\section*{The steady-state error for SF$_5$: a wrong estimate and its repair}

\subsection*{The model}

Let A be SF$_6$, B the radical SF$_5$ and C the fragment SF$_4$. In the sequence $\mathrm{A}\to\mathrm{B}\to\mathrm{C}$ each step strips off one fluorine atom. We take both steps as irreversible and first order, with no other reactions, at constant temperature and volume. The fixed argon concentration $[\mathrm{M}]$ is absorbed into the rate constants $k_1<k_2$. Starting from $[\mathrm{A}]=[\mathrm{A}]_0$ and $[\mathrm{B}]=0$,
\begin{equation}\label{eq:rate}
[\mathrm{A}]=[\mathrm{A}]_0\,e^{-k_1t},\qquad
\frac{d[\mathrm{B}]}{dt}=k_1[\mathrm{A}]-k_2[\mathrm{B}].
\end{equation}
The steady-state approximation drops the derivative. Its value and its relative error for $t>0$ are
\begin{equation}\label{eq:def}
[\mathrm{B}]_{\mathrm{ss}}=r[\mathrm{A}],\qquad
r=\frac{k_1}{k_2},\qquad
\varepsilon=\frac{[\mathrm{B}]-[\mathrm{B}]_{\mathrm{ss}}}{[\mathrm{B}]},
\end{equation}
so a positive $\varepsilon$ means that the approximation is too low.

Argon, taken as an ideal gas at $1700$ K and $10000$ Pa, has $[\mathrm{M}]=4.26 \times 10^{17}$ cm$^{-3}$. The initial mixing ratio is $x_0=[\mathrm{A}]_0/[\mathrm{M}]=10^{-4}$. We assume $k_1=10^{3}$ s$^{-1}$ and $k_2=10^{5}$ s$^{-1}$, giving $r=0.0100$. The results below belong to this model.

\subsection*{A wrong attempt}

\textbf{This argument contains a false line, and its answer is wrong.}

The radical starts at zero and cannot rise beyond $k_1[\mathrm{A}]_0/k_2$, where its loss would match the greatest possible production. Hence
\begin{equation}\label{eq:bound}
\frac{[\mathrm{B}]}{[\mathrm{M}]}\le r x_0=1.00 \times 10^{-6}.
\end{equation}
Dividing the rate equation by $k_2[\mathrm{B}]$ expresses the error through the dropped term:
\begin{equation}\label{eq:log}
\varepsilon=-\frac{1}{k_2[\mathrm{B}]}\frac{d[\mathrm{B}]}{dt}.
\end{equation}
``So scarce a species can hardly accumulate, so the dropped term is relatively as small as the species itself'':
\begin{equation}\label{eq:slip}
\left|\frac{1}{k_2[\mathrm{B}]}\frac{d[\mathrm{B}]}{dt}\right|\le\frac{[\mathrm{B}]}{[\mathrm{M}]}.
\end{equation}
Combining the three lines gives, for every $t>0$,
\begin{equation}\label{eq:wrong}
|\varepsilon|\le r x_0=1.00 \times 10^{-6}\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

\emph{Stop and predict: with ten times less SF$_6$ in the same argon, what happens to $\varepsilon$?}

Nothing happens to it. Equation~\eqref{eq:rate} is linear, so $[\mathrm{B}]$ and $[\mathrm{B}]_{\mathrm{ss}}$ both fall tenfold and their ratio is unchanged. Yet the bound~\eqref{eq:wrong} falls tenfold. Repeated dilution would force $\varepsilon=0$, and Eq.~\eqref{eq:log} would then hold $[\mathrm{B}]$ constant. That contradicts its start from zero with the positive slope $k_1[\mathrm{A}]_0$.

\subsection*{The faulty line}

\emph{Stop and predict: which of Eqs.~\eqref{eq:bound}, \eqref{eq:log} and \eqref{eq:slip} must go?}

The first two follow from the rate equation. The fault is Eq.~\eqref{eq:slip}, which assumes that a small concentration guarantees a small relative error. Its left side is $|d\ln[\mathrm{B}]/dt|/k_2$, the fractional change of the radical during one lifetime $1/k_2$. Multiplying $[\mathrm{B}]$ by a constant leaves that side unchanged, while making the right side as small as we please.

\subsection*{The mended derivation}

Keep the derivative and multiply the rate equation by $e^{k_2t}$:
\begin{equation}
\frac{d}{dt}\left([\mathrm{B}]\,e^{k_2t}\right)=k_1[\mathrm{A}]_0\,e^{(k_2-k_1)t}.
\end{equation}
Integration from $0$ to $t$ gives
\begin{equation}\label{eq:B}
[\mathrm{B}]=\frac{k_1[\mathrm{A}]}{k_2-k_1}\left(1-e^{-t/\tau}\right),\qquad
\tau=\frac{1}{k_2-k_1}.
\end{equation}

\emph{Stop and predict: at long times, is the approximation too high or too low?}

It is too low. The radical then decays along with its parent, so its loss $k_2[\mathrm{B}]$ exceeds its production $k_1[\mathrm{A}]$. Inserting Eq.~\eqref{eq:B} into Eq.~\eqref{eq:def} gives the amount:
\begin{equation}\label{eq:error}
\varepsilon=1-\frac{1-r}{1-e^{-t/\tau}}
=r-\frac{1-r}{e^{t/\tau}-1}
\;\longrightarrow\;\frac{k_1}{k_2}\quad(t\to\infty).
\end{equation}
Once the transient with time constant $\tau$ has died out, the approximation falls below the true value by the fraction $k_1/k_2$, whatever $[\mathrm{A}]_0$ is.

\emph{Stop and predict: does the error vanish at any time?}

By Eq.~\eqref{eq:error}, $\varepsilon$ rises steadily from $-\infty$ and crosses zero at $t=\tau\ln(1/r)$. By Eq.~\eqref{eq:log}, this is the maximum of $[\mathrm{B}]$. The approximation is best when the radical is most abundant.

\subsection*{The size of the error}

For the model at $1700$ K, $\tau=1.01 \times 10^{-5}$ s, and Eqs.~\eqref{eq:B} and \eqref{eq:error} give:

\begin{center}
\begin{tabular}{ccc}
\hline
$t/\tau$ & $[\mathrm{SF}_5]/[\mathrm{M}]$ & $\varepsilon$ (\%) \\
\hline
$0.1$ & $9.60 \times 10^{-8}$ & $-940$ \\
$1$ & $6.32 \times 10^{-7}$ & $-56.6$ \\
$4.61$ (maximum) & $9.55 \times 10^{-7}$ & $0$ \\
$10$ & $9.13 \times 10^{-7}$ & $0.996$ \\
$500$ & $6.47 \times 10^{-9}$ & $1$ \\
\hline
\end{tabular}
\end{center}

Every row obeys the concentration bound~\eqref{eq:bound}, and every row except the maximum violates the claimed error bound~\eqref{eq:wrong}. The long-time error is $1$\%, which exceeds the claim by the factor $1/x_0=10000$.

The faulty step, Eq.~\eqref{eq:slip}, asserts that $|\varepsilon|$ never exceeds $[\mathrm{B}]/[\mathrm{M}]$; the figure shows both against $t/\tau$, from Eqs.~\eqref{eq:B} and \eqref{eq:error}, for $r=0.0100$ and $x_0=10^{-4}$. The mixing ratio stays below $rx_0$, but the error lies far above that line, except in a dip at $t=4.61\,\tau$, too narrow to be drawn in full, where $\varepsilon$ passes through zero from negative to positive. Afterwards the error levels off at $k_1/k_2$ even as the radical dies away.

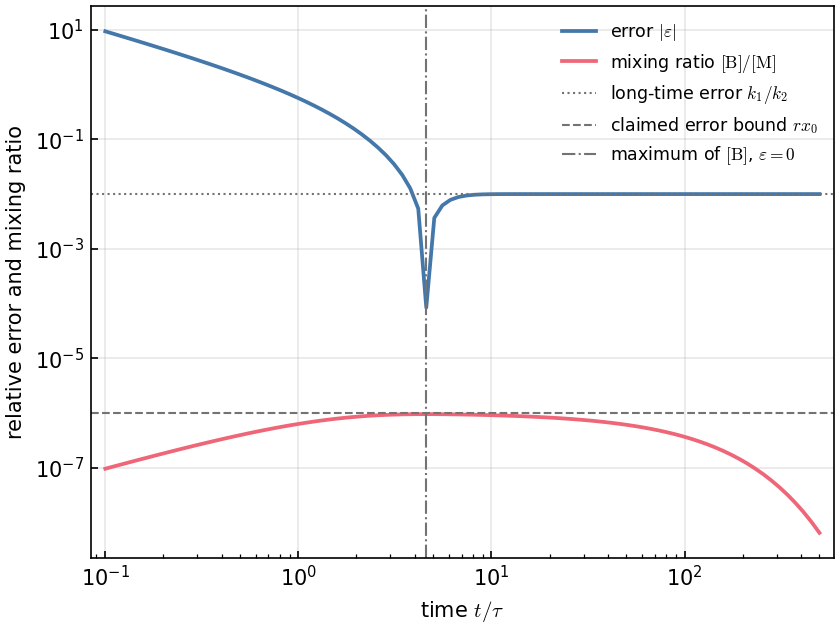

\emph{Stop and predict: is one time constant enough for the error to settle?}

It is not: at $t=\tau$ the error still has the opposite sign. Setting $\varepsilon=(1-\delta)r$ in Eq.~\eqref{eq:error} shows that it comes within a fraction $\delta$ of its limit at
\begin{equation}
t_\delta=\tau\ln\left(1+\frac{1-r}{\delta\,r}\right).
\end{equation}
For $\delta=0.01$ this is $9.20\,\tau$, or $9.29 \times 10^{-5}$ s, when $91.1$\% of the SF$_6$ remains. From then on the SF$_5$ concentration decays toward zero while its relative error approaches $k_1/k_2$.